ELASTIC REPULSION BETWEEN IDENTICAL ADATOMS
Working notes on a model of W adatoms on W(110)

Premises and conventions

I model the crystal under the terrace as a linear elastic, isotropic half-space with Young modulus Y and Poisson ratio ν. Its surface is free of traction except for the forces exerted by two identical adatoms at r₁ and r₂, a distance d apart. Each adatom exerts a balanced, isotropic pattern of in-plane forces and no normal forces. The patterns stay fixed while the surface deforms.

All vectors and derivatives below lie in the surface plane. The indices α and β run over x and y, and a repeated index is summed. The force density that adatom i exerts on the crystal is

(1) fᵢ(r) = −A ∇δ(r − rᵢ).

Its first moment about the adatom is A along x and A along y, with zero cross moments. So A has the dimension of energy, and A > 0 means forces that push the surface outward from the adatom. I read δ as a narrow, smooth normalised density of radius a, with a much smaller than d. This keeps the energy of a single adatom finite, and I keep the leading order in a/d for the interaction.

WRONG ATTEMPT: the interaction energy reached in this section is false

I start with the displacement. Cerruti's solution for a tangential point force on an isotropic half-space gives the in-plane surface response

(2) G_αβ(ρ) = [(1 + ν)/(πY)] · [(1 − ν) δ_αβ/ρ + ν ρ_α ρ_β/ρ³].

Here ρ is the vector from the force to the observation point, and ρ in a denominator is its length. The displacement caused by adatom 2 is the convolution of G with f₂. One integration by parts moves the derivative onto G:

u₂,α = −A ∂_β G_αβ(ρ), with ρ = r − r₂.

The second term of G drops out, because in two dimensions

∂_β(ρ_α ρ_β/ρ³) = (1 + 2 − 3) ρ_α/ρ³ = 0.

The first term gives ∂_α(1/ρ) = −ρ_α/ρ³. With the abbreviation C = (1 − ν²)/(πY), I get

(3) u₂ = C A ρ/ρ³,

where the numerator is the vector. For A > 0 the surface moves outward from adatom 2. The divergence of this field is

(4) ∇·u₂ = C A (2 − 3)/ρ³ = −C A/ρ³.

Next I need the product of the forces of adatom 1 with the displacement due to adatom 2. Integrating by parts once more,

(5) W₁₂ = ∫ f₁·u₂ d²r = A ∇·u₂(r₁) = −C A²/d³.

Now the energies. Let f = f₁ + f₂ and u = u₁ + u₂, and let S = ∫ f·u d²r. If the forces are raised slowly from zero as λf, the displacement is λu, and the stored elastic energy is

(6) E_el = ∫₀¹ λS dλ = S/2.

The adatom forces at their full, fixed strength do the work S during the displacement u. I add this work to the elastic energy:

(7) E_tot = E_el + S = 3S/2.

To isolate the interaction, I expand S = S₁₁ + S₂₂ + W₁₂ + W₂₁. The first two terms belong to the separate adatoms and do not depend on d. Since G is symmetric in its indices and even in ρ, W₂₁ = W₁₂. The part of S that depends on distance is therefore 2W₁₂, and line (7) yields

(8) U_wrong = 3W₁₂ = −3(1 − ν²)A²/(πY d³).

This says that identical adatoms attract. WRONG RESULT.

The symptom

I test line (7) on one isolated adatom, where no interaction can hide the mistake. Its elastic energy is S₁₁/2. The strain energy of a stable solid is positive for any nonzero strain, so S₁₁ > 0.

Let the displacement be λu₁, with the adatom forces held at full strength. Here λ = 0 is the clamped, undeformed surface, and λ = 1 is the equilibrium displacement. The elastic energy is λ²S₁₁/2 and the work of the fixed forces is λS₁₁. The rule in line (7) then gives

E(λ) = (λ²/2 + λ) S₁₁.

At λ = 1 its slope is 2S₁₁, which is positive. An equilibrium displacement must make the total energy stationary, and this one does not. The value at λ = 1 is also 3S₁₁/2 above the clamped value. Releasing a clamped surface would raise its energy, although release merely removes a constraint from the minimisation.

The faulty line

Line (7) is the faulty one. Lines (1) to (6) stand.

The work S is energy delivered to the crystal by the adatom forces. It comes out of the energy of the bonds between adatoms and surface. To first order in the displacement, that bond energy is

E_bond[u] = E_bond[0] − ∫ f·u d²r,

because the force on the crystal is minus the derivative of the bond energy with respect to the surface displacement. The work must therefore enter the total with a minus sign. I had counted the energy spent by the bonds as energy gained by the whole system.

The mended derivation

Measured from the bond energy at the undeformed surface, the total is

(9) E_tot = S/2 − S = −S/2.

The symptom disappears. For one adatom, E(λ) = (λ²/2 − λ) S₁₁ has slope (λ − 1) S₁₁. It is stationary at λ = 1, and its second derivative S₁₁ is positive, so this is the minimum. The energy there is −S₁₁/2, below that of the clamped surface.

For two adatoms, the part of S that depends on distance is again 2W₁₂. Its contribution to the elastic energy is +W₁₂, and its contribution to the bond energy is −2W₁₂. The sum is −W₁₂, so line (5) gives

(10) U(d) = (1 − ν²)A²/(πY d³).

The energy is positive and falls with distance. The radial force on either adatom, counted positive when it points away from the other, is

−dU/dd = 3(1 − ν²)A²/(πY d⁴) > 0.

The two identical adatoms repel each other.

The sign has a direct mechanical reading. For A > 0, adatom 2 makes the surface divergence negative at adatom 1, whose own forces push outward. These forces act against the displacement supplied by the neighbour, so W₁₂ is negative. The elastic cross term lowers the energy by |W₁₂|, while the bond cross term raises it by 2|W₁₂|. The net change is +|W₁₂|. If A < 0 for both adatoms, the forces and the displacements both reverse, and their product keeps its sign.

Check by minimisation

I can also recover the sign by minimising the total energy. Let e₁ and e₂ be the surface divergences at the two adatoms, averaged over their narrow force densities. For moments A₁ and A₂, linear response gives

e₁ = mA₁ − cA₂ and e₂ = −cA₁ + mA₂, with c = C/d³.

The self-response m is positive. Let M be the matrix with m on its diagonal and −c off it. Positive strain energy makes M positive definite. The total energy to be minimised for A₁ = A₂ = A is

E(e₁, e₂) = ½ eᵀM⁻¹e − A(e₁ + e₂).

Its minimum lies at e₁ = e₂ = (m − c)A, where

E_min = −mA² + cA².

The first term is the relaxation energy of the two separate adatoms. The second is the interaction, +CA²/d³, in agreement with line (10).

Size of the error in the model of W on W(110)

For the numbers I assume Y = 400 GPa, ν = 0.3 and A = 3 eV. These are round model parameters, so the energies below belong to the model.

At a separation of 1 nm:

Correct energy, line (10): 1.04 meV
Wrong energy, line (8): −3.13 meV
Error, wrong minus correct: −4.18 meV

At 2 nm the correct energy is 0.131 meV and the error is −0.522 meV. At every separation the algebra gives

U_wrong − U = −4U.

The slip therefore reverses the sign, triples the magnitude, and produces an error four times as large as the correct energy.

The two curves lie on opposite sides of zero at every separation shown. They give the correct energy of line (10) and the wrong energy of line (8) against d, with Y = 400 GPa, ν = 0.3 and A = 3 eV held fixed. The correct energy falls toward zero with distance, while the wrong one rises toward zero from below.

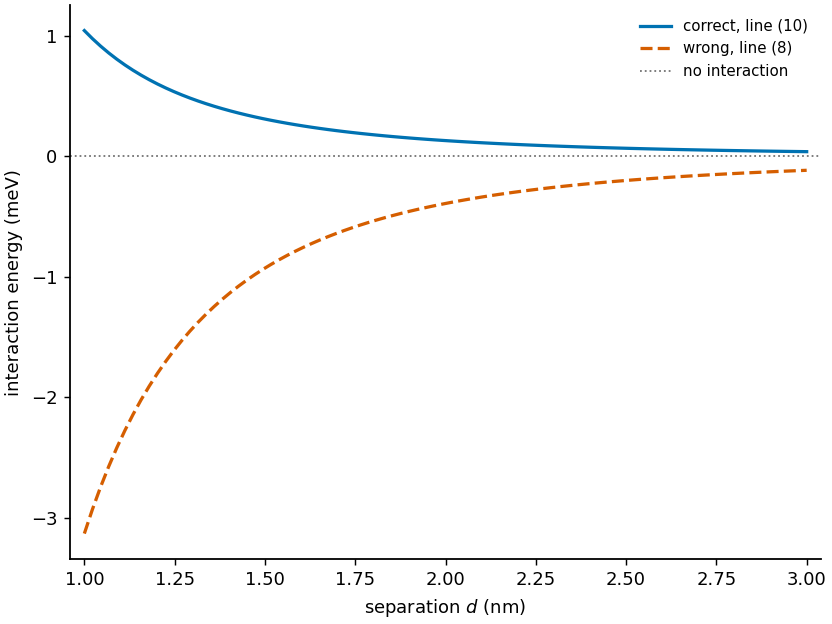

I also check the correct value with point forces alone. I replace each adatom by four forces of strength F, pointing outward along ±x and ±y, each applied at a distance b from the adatom's centre. The moment condition is 2bF = A. Summing −F·G·F over the sixteen pairs between the adatoms, with b = 0.001 d and d = 1 nm, gives 1.04 meV. This agrees with line (10) within a relative difference of 0.0001.

The slip also changes the predicted pair population. I take the elastic energy as the whole pair interaction and set the temperature to 300 K. The Boltzmann weight of a pair at 1 nm, relative to a pair at infinite separation with the same number of configurations, is exp(−U/k_BT):

Correct weight: 0.9604
Weight from the wrong energy: 1.129
Wrong weight divided by correct weight: 1.175

The correct sign depletes pairs at this separation, while the wrong sign enriches them. In the model, the slip turns a tendency of adatoms to stay apart into a tendency to gather.